Dear colleague,

The floor of your SiO₂ trench charges until it turns back enough ions to match the few electrons that reach it. With ion energies from 20 to 80 eV and an electron fraction of 0.25, the model below puts the floor 65 V above the reference surface. I derive this twice: first by counting ions in energy at the steady state, then by following the charging in time with the ions described in velocity space.

## Model and result

The reference surface is the flat top of the oxide, at potential zero. The floor potential is $V$, and $e>0$ is the elementary charge. The premises are these.

- Ions are singly charged and move vertically. Their flux through the reference plane is $\Gamma$ per unit area, spread uniformly in kinetic energy $E$ from $E_1$ to $E_2$, with $0<E_1<E_2$. "Uniform" refers to the flux, so the part in $dE$ is $\Gamma\,dE/(E_2-E_1)$.
- The electron flux to a flat surface is also $\Gamma$. The electron flux to the floor is $T\Gamma$, with $0<T<1$ and $T$ independent of $V$.
- The trench walls are vertical, so mouth and floor have equal areas. Fields inside the trench change the speed of the ions but not their direction.
- Ions do not collide inside the trench. Along their path the potential nowhere exceeds the larger of $0$ and $V$. Ions that are turned back leave through the mouth.
- Each ion that lands adds $+e$ to the floor and each electron that lands adds $-e$. There is no secondary emission and no conduction through or along the oxide.

The result is

$$V_\infty=\frac{E_2-T\,(E_2-E_1)}{e}.$$

## First derivation: counting ions at the steady state

An ion that enters with kinetic energy $E$ conserves $E$ as its total energy, because the potential at the reference plane is zero. At the floor its kinetic energy would be $E-eV$. The highest barrier on its path is the larger of $0$ and $eV$, so it lands if $E>eV$ and is turned back if $E<eV$. The case $E=eV$ carries no flux.

The landing fraction $F(V)$ is the part of the energy distribution above $eV$. For $E_1\le eV\le E_2$,

$$F(V)=\int_{eV}^{E_2}\frac{dE}{E_2-E_1}=\frac{E_2-eV}{E_2-E_1}.$$

For $eV<E_1$ all ions land and $F=1$. For $eV>E_2$ none land and $F=0$.

At the steady state the floor charge is constant, so the ion and electron fluxes to the floor are equal:

$$\Gamma F(V)=T\Gamma \quad\Longrightarrow\quad F(V)=T.$$

Since $0<T<1$, neither constant branch of $F$ can satisfy this. The solution lies on the sloping branch:

$$\frac{E_2-eV}{E_2-E_1}=T\quad\Longrightarrow\quad eV=E_2-T(E_2-E_1).$$

The slope of that branch is nonzero, so the solution is unique. The limits on $T$ matter: at $T=1$ every potential with $eV\le E_1$ would balance, and at $T=0$ every potential with $eV\ge E_2$ would.

For your trench, the ions that land are those in the top $T(E_2-E_1)=$ 15 eV of the distribution. They have lost $eV_\infty$ on the way, so they strike the floor with energies uniform from zero to that width. Their mean impact energy is $T(E_2-E_1)/2=$ 7.50 eV, against 50 eV on the flat surface.

The formula also tells you how sampling noise in a particle simulation enters. Suppose $T$ is estimated as the fraction of $N$ independently launched electrons that hit the floor. The number of hits is binomial, so the standard error of the estimate is $\sqrt{T(1-T)/N}$. Because $V_\infty$ is linear in $T$, its standard error is

$$\delta V=\frac{E_2-E_1}{e}\sqrt{\frac{T(1-T)}{N}}.$$

For $N=$ 10000 launched electrons this is 0.260 V.

## Second derivation: charging in time

Here I do not impose a balance. I start with an uncharged floor, compute the ion flux from the velocity distribution, and let the potential evolve.

**Velocity distribution.** Let the ions have mass $M$ and downward velocity $u$ at the reference plane, with phase-space density $f_0(u)$. The flux in $du$ is $u f_0\,du$. Since $E=Mu^2/2$ gives $dE=Mu\,du$,

$$u f_0(u)\,du=\frac{\Gamma M u\,du}{E_2-E_1}\quad\Longrightarrow\quad f_0=\frac{\Gamma M}{E_2-E_1}$$

between $u_1=\sqrt{2E_1/M}$ and $u_2=\sqrt{2E_2/M}$, and zero outside. A flux uniform in energy is therefore a phase-space density constant in velocity.

**Flux at the floor.** By Liouville's theorem, the phase-space density is constant along collisionless trajectories. At the floor it has the same value $f_0$ over the occupied range of the local velocity $w$, where $w^2=u^2-2eV/M$.

For $0\le eV\le E_1$ that range runs from $w_1=\sqrt{2(E_1-eV)/M}$ to $w_2=\sqrt{2(E_2-eV)/M}$, and the ion flux is

$$J=\int_{w_1}^{w_2} w f_0\,dw=\frac{f_0}{2}\left(w_2^2-w_1^2\right)=\Gamma.$$

For $E_1\le eV\le E_2$ the slowest arriving ions have $w=0$, so

$$J=\int_0^{w_2} w f_0\,dw=\frac{f_0w_2^2}{2}=\Gamma\,\frac{E_2-eV}{E_2-E_1}.$$

**Charging equation.** Let the floor charge per unit area be $CV$, with a constant capacitance per unit area $C>0$. Charge conservation gives

$$C\frac{dV}{dt}=e\,(J-T\Gamma),\qquad V(0)=0.$$

**First stage.** While $eV<E_1$, the right-hand side is $e\Gamma(1-T)>0$. The potential rises linearly and reaches $E_1/e$ at

$$t_1=\frac{C E_1}{e^2\Gamma(1-T)}.$$

**Second stage.** Above $E_1/e$ the equation becomes

$$C\frac{dV}{dt}=e\Gamma\left[\frac{E_2-eV}{E_2-E_1}-T\right]
=\frac{e^2\Gamma}{E_2-E_1}\left[\frac{E_2-T(E_2-E_1)}{e}-V\right].$$

With $\tau=C(E_2-E_1)/(e^2\Gamma)$ and the bracket's first term named $V_\infty$, this is $dV/dt=(V_\infty-V)/\tau$. At $t_1$ the remaining gap is $V_\infty-E_1/e=(1-T)(E_2-E_1)/e$, so

$$V(t)=V_\infty-\frac{(1-T)(E_2-E_1)}{e}\,e^{-(t-t_1)/\tau},\qquad t\ge t_1.$$

The potential rises monotonically and stays below $V_\infty<E_2/e$, so the expression used for $J$ remains valid throughout. As $t\to\infty$,

$$V(t)\to V_\infty=\frac{E_2-T(E_2-E_1)}{e}.$$

The mass, the flux and the capacitance have dropped out of the limit; the flux and the capacitance set the time scale. For your trench the linear stage lasts $t_1/\tau=E_1/[(1-T)(E_2-E_1)]=$ 0.444 time constants. After that, the floor needs another 3.81 time constants to come within 1 V of its final potential.

Each curve climbs in a straight line to $E_1/e$, then bends over and levels off at a potential that is lower for a larger electron fraction $T$. The curves show the floor potential against $t/\tau$ for your $T=$ 0.25 and two larger values, with the ion energies fixed at 20 to 80 eV.

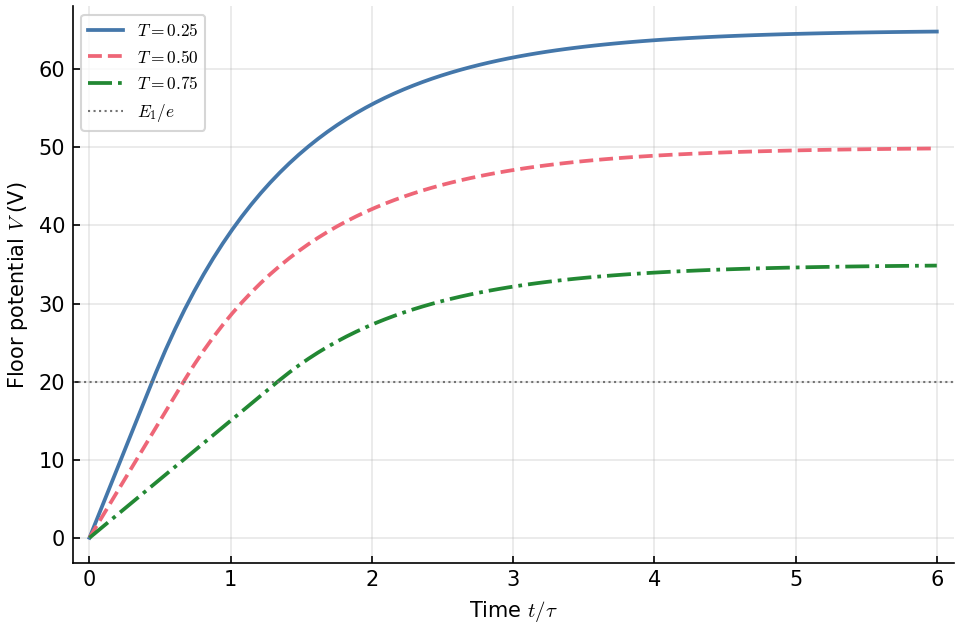

## What each route assumes

**Both routes** use the premises listed at the start, together with conservation of energy and charge. In particular, both need a fixed $T$, equal flat-surface fluxes and straight ion paths.

**The first route** also assumes that the floor has reached a steady state. It needs no capacitance, no charging history and no ion mass. The uniform distribution enters through one integral. For another continuous energy distribution, the same count says that $eV$ is the energy exceeded by a fraction $T$ of the ion flux.

**The second route** does not assume that a steady state exists; it derives the approach to one. In exchange it assumes an initially uncharged floor, a constant capacitance that links the floor potential to the floor charge alone, constant incident fluxes, and a potential that can be treated as frozen while each ion crosses the trench. It also takes a single ion mass and uses Liouville's theorem. The exponential second stage rests on the uniform energy distribution, which makes the ion flux linear in $V$.